# Absolute reflectance from the V-W geometry

Two detector signals give the absolute reflectance $R$ of a mirror without a reference of known reflectance. The signal $S_V$ is recorded with the sample removed, and $S_W$ after the sample has added two reflections to the path. The result is

$$
\rho\equiv\frac{S_W}{S_V}=R^2,\qquad R=\sqrt{\rho},\qquad \frac{\delta R}{R}=\frac12\,\frac{\delta\rho}{\rho}\quad\text{(first order)}.
$$

Here $R$ is the specular power reflectance at the wavelength, angle of incidence and polarisation of the measurement. Both signals have the dark offset subtracted.

## Geometry and conventions

The sample surface, when present, is the plane $z=0$ and faces up, towards positive $z$. The beam comes from above, travels towards positive $x$, and makes the angle $\theta$ with the $z$ axis. The auxiliary mirror is flat, parallel to the sample, and centred at $x=0$.

| Configuration | Sample | Auxiliary mirror | Reflections in order |
|---|---|---|---|
| V | removed | at $z=-h$, facing up | auxiliary |
| W | at $z=0$ | at $z=+h$, facing down | sample, auxiliary, sample |

The incoming central ray is $x=-(z+h)\tan\theta$. In W it meets the sample at $x=-h\tan\theta$, the auxiliary mirror at $x=0$, and the sample again at $x=+h\tan\theta$. The two sample spots are therefore $2h\tan\theta$ apart.

The auxiliary mirror must catch the beam in W without blocking it on its way in. For a sharp-edged beam of width $b$ and a thin mirror of half-length $a$ along $x$, this requires

$$
\frac{b}{2\cos\theta}\le a<2h\tan\theta-\frac{b}{2\cos\theta}.
$$

Such an $a$ exists if $b<2h\sin\theta$. The same condition keeps the two footprints on the sample apart.

The light is s-polarised: its electric field is normal to the plane of incidence. All surfaces are optically isotropic, so the reflections preserve this polarisation.

## Derivation 1: unfolding rays and counting power

**Step 1: find the exit ray.** A plane mirror sends a ray along the mirror image of its straight continuation. Let $\mathcal S$ denote reflection in the sample plane, and let $\mathcal M_V$ and $\mathcal M_W$ denote reflection in the two positions of the auxiliary mirror. They leave $x$ unchanged and act on $z$ as

$$
\mathcal S:z\to -z,\qquad
\mathcal M_V:z\to -2h-z,\qquad
\mathcal M_W:z\to 2h-z.
$$

In W the three reflections act in succession:

$$
z\;\to\;-z\;\to\;2h+z\;\to\;-2h-z.
$$

Hence

$$
\mathcal S\,\mathcal M_W\,\mathcal S=\mathcal M_V .
$$

Every exit ray in W coincides with its exit ray in V. Reflections preserve length, so the path lengths agree as well. The beam reaches the same detector area at the same angle, and absorption in a uniform ambient gas is the same in both configurations.

**Step 2: count the power.** Let $P$ be the source power, $R_a$ the reflectance of the auxiliary mirror, and $G$ the product of detector gain and all other path losses. Each reflection multiplies the power by its reflectance:

$$
S_V=G P R_a,\qquad S_W=G P\,R\,R_a\,R .
$$

The angle of incidence on the auxiliary mirror is $\theta$ in both positions, so the same $R_a$ appears in both signals. Division gives

$$
\frac{S_W}{S_V}=R^2 .
$$

If the two sample spots have reflectances $R_1$ and $R_2$, the same count gives $\rho=R_1R_2$. The square root is then their geometric mean.

**Step 3: propagate the error.** Taking logarithms gives $\ln R=\tfrac12\ln\rho$. Its differential is

$$
\frac{dR}{R}=\frac12\frac{d\rho}{\rho}.
$$

For independent signals with relative standard uncertainties $u_V$ and $u_W$, first-order propagation gives

$$
\frac{u(R)}{R}=\frac12\sqrt{u_V^2+u_W^2}.
$$

## Derivation 2: matching waves at the mirrors

This route starts from field amplitudes and uses neither the ray images nor the power count.

**Step 1: write one component of the beam.** With the time factor $e^{-i\omega t}$, an incoming s-polarised plane wave has the field

$$
E_y=A\,e^{i(k_xx-k_zz)},\qquad k_z>0 .
$$

The outgoing wave is $B\,e^{i(k_xx+k_zz)}$. The amplitude reflection coefficients $r$ of the sample and $r_a$ of the auxiliary mirror are the ratios of reflected to incident $E_y$ at the respective surface.

**Step 2: match the fields in V.** At $z=-h$,

$$
B_Ve^{-ik_zh}=r_aA\,e^{ik_zh}
\quad\Rightarrow\quad
B_V=r_aA\,e^{2ik_zh}.
$$

**Step 3: match the fields in W.** The first sample reflection, at $z=0$, produces an upward wave of amplitude $rA$. At $z=h$ the auxiliary mirror turns it into a downward wave of amplitude $C$:

$$
C e^{-ik_zh}=r_a\,rA\,e^{ik_zh}
\quad\Rightarrow\quad
C=r_a r A\,e^{2ik_zh}.
$$

The second sample reflection, at $z=0$, gives $B_W=rC$. Therefore

$$
\frac{B_W}{B_V}=r^2 .
$$

The auxiliary coefficient and the propagation phase have both cancelled.

**Step 4: form the signals.** A beam is a superposition of such components with different $k_x$ and $\omega$. Integration of the power flux over $x$ removes cross terms between different $k_x$. A long time average removes those between different $\omega$. With a positive weight $g$ for flux and detector response,

$$
S_V=\iint g\,|r_a|^2|A|^2\,dk_x\,d\omega,\qquad
S_W=\iint g\,|r_a|^2|A|^2R^2\,dk_x\,d\omega,
$$

where $R=|r|^2$. Their ratio is the average of $R^2$, weighted by each component's contribution to $S_V$:

$$
\rho=\langle R^2\rangle=\langle R\rangle^2+\big\langle(R-\langle R\rangle)^2\big\rangle .
$$

When $R$ has the same value for all components in the beam, the last term vanishes and $\rho=R^2$. When $R$ varies, $\sqrt\rho$ is larger than $\langle R\rangle$.

**Step 5: follow a finite error.** Let the recorded ratio be $\rho(1+\varepsilon)$ with $\varepsilon>-1$. The relative error of the inferred reflectance is

$$
\delta=\sqrt{1+\varepsilon}-1=\frac{\varepsilon}{1+\sqrt{1+\varepsilon}}
=\frac{\varepsilon}{2}-\frac{\varepsilon^2}{8}+\cdots .
$$

The ratio $\delta/\varepsilon$ tends to $1/2$ as $\varepsilon\to0$, which is the stated error rule.

Step 5 is plotted here as the exact error $\delta$ against $\varepsilon$, together with the first-order rule $\varepsilon/2$; no other parameter enters. The two curves touch at $\varepsilon=0$, and the exact one lies below the line on both sides. The first-order rule therefore overstates the error in $R$ when the recorded ratio is too high and understates its size when the ratio is too low.

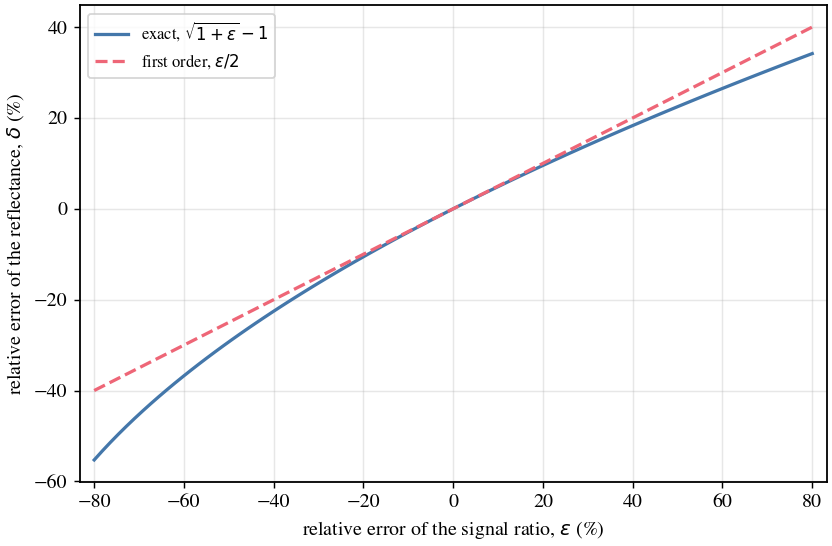

## Worked example: a model aluminium mirror at 250 nm

The readings and dimensions below are invented for a model mirror. The resulting reflectance belongs to this model and is not a material value for aluminium.

| Quantity | Value |
|---|---|
| Raw V reading | 812 mV |
| Raw W reading | 690 mV |
| Dark reading | 2 mV |
| Relative standard uncertainty of each net signal | 0.2 % |
| Angle of incidence $\theta$ | 10° |
| Distance $h$ | 50 mm |
| Beam width $b$ | 4 mm |

1. **Check the clearance.** The limit $2h\sin\theta$ is 17.4 mm, which exceeds the beam width. The sample spots are 17.6 mm apart.
2. **Subtract the dark reading.** The net signals are $S_V=$ 810 mV and $S_W=$ 688 mV.
3. **Take the ratio and its root.** The ratio is $\rho=$ 0.8494, so $R=$ 0.9216.
4. **Propagate the uncertainty.** For independent net signals, the relative standard uncertainty is 0.283 % for $\rho$ and 0.141 % for $R$. The absolute standard uncertainty of $R$ is 0.0013.

**Source drift.** Suppose the source power rises by an assumed 1 % between the V and W readings. The ratio rises by the same fraction, and the inferred $R$ is too high by 0.4988 %.

**Sample height.** Suppose the sample sits a distance $d$ too high while the auxiliary mirror stays at $z=h$. The sample reflection becomes $z\to2d-z$, and the three reflections in W combine to

$$
z\to4d-2h-z .
$$

The exit ray is displaced by $4d$ along $z$, or by $4d\sin\theta$ perpendicular to itself. For an assumed height error of 0.1 mm, the beam moves by 0.0695 mm. The signal ratio remains $R^2$ if the detector collects the whole beam in both positions and responds uniformly over this displacement.

## What each route assumes

**Both routes** assume:

- a linear detector, a subtracted dark offset, and unchanged source power and gain;
- flat, isotropic mirrors and s-polarised light;
- an auxiliary mirror whose reflectance is unchanged by the move;
- equal reflectance at the two sample spots;
- one pass through the stated sequence, with no clipping and no stray or scattered light at the detector.

**Derivation 1** also assumes that light follows rays and that one number $R$ describes the whole beam. It needs no field phases. It extends directly to unequal sample spots, for which it gives $\sqrt{R_1R_2}$.

**Derivation 2** also assumes linear wave reflection, mirrors that are laterally uniform across the footprints, and wavevectors in the plane of incidence. Its detector collects the whole beam and averages over a long time. It allows $R$ to vary with wavelength and angle, for which it gives $\langle R^2\rangle$. The formula $\rho=R^2$ then requires the further premise that $R$ is constant over the beam's components.